\section*{Sealed pellicle: how does the bulge respond?}

A square polymer pellicle of side $a=$ 120~mm covers a photomask on a frame of height $h=$ 3~mm. Its tension is $N=$ 5~N/m. The film is flat when the gas below it and the clean room are both at $P_0=$ 100~kPa. The room pressure then drops by $\Delta=$ 500~Pa at constant temperature, and the film bulges away from the mask.

\textbf{Question.} Starting from this state, one condition is changed at a time:
\begin{enumerate}
\item the tension is doubled;
\item the frame height is doubled;
\item the side is halved;
\item the drop is so fast that the trapped gas exchanges no heat;
\item the trapped gas is warmed by 1~K in addition to the drop.
\end{enumerate}
In which direction does the height of the centre change, and by how much?

\subsection*{Premises and conventions}

The pressure difference $p$ is inside minus outside, and the deflection $w$ is positive away from the mask. The film is weightless, has small slopes and keeps a uniform, constant tension. Frame and mask are rigid, nothing leaks, and the trapped gas is ideal. Pressure, volume and temperature changes are kept to first order.

\subsection*{The result}

\textbf{Film.} Force balance on the membrane reads
\begin{equation}
N\nabla^2 w=-p,\qquad w=0 \text{ on the frame.}
\end{equation}
Set $w=(pa^2/N)\,u(\xi,\eta)$, with $\xi=x/a$ running from 0 to 1 and $\eta=y/a$ from $-1/2$ to $1/2$. Then $\nabla^2u=-1$ in the scaled coordinates. Expanding the right-hand side in sines of $\xi$ and solving for each term gives
\begin{equation}
u=\sum_{k=1,3,5,\dots}\frac{4}{\pi^3k^3}\left[1-\frac{\cosh(k\pi\eta)}{\cosh(k\pi/2)}\right]\sin(k\pi\xi).
\end{equation}
Two numbers follow: the value $c$ of $u$ at the centre, and its mean $m$ over the square. With $\sum(-1)^{(k-1)/2}/k^3=\pi^3/32$ and $\sum 1/k^4=\pi^4/96$ over odd $k$,
\begin{equation}
c=\frac18-\frac{4}{\pi^3}\sum_{k\ \mathrm{odd}}\frac{(-1)^{(k-1)/2}}{k^3\cosh(k\pi/2)}=0.07367,
\end{equation}
\begin{equation}
m=\frac1{12}-\frac{16}{\pi^5}\sum_{k\ \mathrm{odd}}\frac{\tanh(k\pi/2)}{k^5}=0.03514.
\end{equation}
The centre therefore rises by $w_c=c\,pa^2/N$, and the enclosed volume grows by $\delta V=m\,pa^4/N$.

\textbf{Gas.} The initial volume is $V_0=a^2h$. At constant temperature the inside pressure falls to $P_0(1-\delta V/V_0)$, while the outside pressure is $P_0-\Delta$. Subtracting gives
\begin{equation}
\Delta=p+P_0\frac{\delta V}{V_0}=p\,(1+B),\qquad B=\frac{mP_0a^2}{Nh}.
\end{equation}
The drop is thus shared: a fraction $1/(1+B)$ remains across the film, and the expansion of the gas takes up the rest. The centre rises by
\begin{equation}
w_c=\frac{c\,a^2}{N}\,\frac{\Delta}{1+B}=\frac{c}{m}\,h\,\frac{\Delta}{P_0}\,\frac{B}{1+B},\qquad \frac cm=2.10.
\end{equation}
For $B\to\infty$ the last factor tends to 1. This is the slack-film limit, in which $w_c$ depends on neither $N$ nor $a$.

Here $B=$ 3370, so the film carries $p=$ 0.148~Pa out of the 500~Pa. The centre rises by 31.4~$\mu$m. Solving Boyle's law without the first-order expansion gives 31.6~$\mu$m.

\subsection*{Prediction by reasoning}

Since $B$ is far above 1, the gas expands until its own pressure has fallen by almost $\Delta$. This fixes the relative volume increase at nearly $\Delta/P_0$, and the film takes the height that provides this volume.

\begin{enumerate}
\item \textbf{Double tension.} The gas still needs nearly the same extra volume, so the centre drops only slightly. Holding the same shape at twice the tension takes twice the pressure difference, so $p$ nearly doubles.
\item \textbf{Double frame height.} The same relative expansion now acts on twice the volume above the same area. The mean rise nearly doubles, and the centre follows because the shape is unchanged.
\item \textbf{Half the side.} Trapped volume and film area shrink by the same factor of 4. Their ratio stays $h$, so the centre drops only slightly. The same height on half the side means four times the curvature, so $p$ nearly quadruples.
\item \textbf{Fast drop.} A gas that cools as it expands loses more pressure for a given volume increase. It needs less expansion to follow the room, so the bulge is smaller.
\item \textbf{Warmer gas.} Heating raises the inside pressure, which acts in the same direction as a lower room pressure. The bulge grows.
\end{enumerate}

\subsection*{Prediction by calculation}

Doubling $N$ or $h$ replaces $B$ by $B/2$, and halving $a$ replaces it by $B/4$. With primes for the changed state, the result gives
\begin{equation}
\frac{w_c'}{w_c}=\frac{1+B}{2+B}\ \ (2N),\qquad
\frac{w_c'}{w_c}=\frac{2(1+B)}{2+B}\ \ (2h),\qquad
\frac{w_c'}{w_c}=\frac{1+B}{4+B}\ \ (a/2).
\end{equation}
The relative loss of height is $1/(2+B)$, or 0.0296\,\%, for the doubled tension. It is $3/(4+B)$, or 0.0888\,\%, for the halved side.

For the fast drop, take a reversible adiabatic expansion with the film in static equilibrium and an assumed heat capacity ratio $\gamma=$ 1.4. The inside pressure is then $P_0(1-\gamma\,\delta V/V_0)$, so $\gamma B$ replaces $B$ in the pressure balance:
\begin{equation}
p'=\frac{\Delta}{1+\gamma B},\qquad \frac{w_c'}{w_c}=\frac{1+B}{1+\gamma B}.
\end{equation}
For $B\to\infty$ this ratio tends to $1/\gamma$.

For a gas warmed by $\theta$ from $T_0=$ 295~K, the inside pressure is $P_0(1+\theta/T_0-\delta V/V_0)$. The drive $\Delta$ gains a second term:
\begin{equation}
p'=\frac{\Delta+P_0\theta/T_0}{1+B},\qquad \frac{w_c'}{w_c}=1+\frac{P_0\theta}{T_0\Delta}.
\end{equation}
Warming by 1~K therefore counts as a further pressure drop of 339~Pa.

\begin{center}
\begin{tabular}{lccc}
\hline
State & $p$ (Pa) & $w_c$ ($\mu$m) & $w_c'/w_c$\\
\hline
Starting state & 0.148 & 31.4 & 1\\
Tension doubled & 0.296 & 31.4 & 0.9997\\
Frame height doubled & 0.296 & 62.9 & 1.9994\\
Side halved & 0.592 & 31.4 & 0.9991\\
Fast drop & 0.106 & 22.5 & 0.7143\\
Gas warmed & 0.249 & 52.7 & 1.6780\\
\hline
\end{tabular}
\end{center}

All five signs agree with the reasoning. The fast drop also has a sequel: once the gas has returned to $T_0$, the isothermal balance holds again, and the centre has risen from 22.5 to 31.4~$\mu$m with no further change in the room.

\subsection*{When would tension matter?}

Tension has a large effect on the height once $B$ is comparable with 1. Setting $B=1$ gives
\begin{equation}
N_1=\frac{mP_0a^2}{h},
\end{equation}
which is 16.9~kN/m for this frame, or 3370 times the present tension. At $N_1$ the film and the gas each take half of the drop, and the centre rises to half the slack-film limit. At the present tension, the height of the bulge is governed by $h$, by $\Delta/P_0$ and by the thermal state of the trapped gas.

Doubling the frame height and making the drop fast are compared with the original slow drop in the plot of $w_c$ against tension, for $a=$ 120~mm, $P_0=$ 100~kPa and $\Delta=$ 500~Pa. At the present tension the three curves are flat and well separated, so frame height and thermal state set the bulge. Far above $N_1$ they fall together, because the film then carries nearly the whole drop and the gas no longer matters.

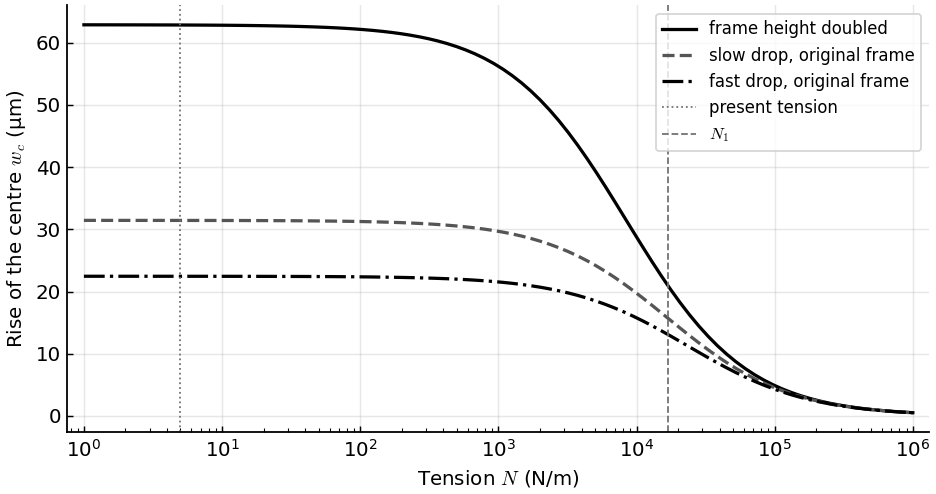

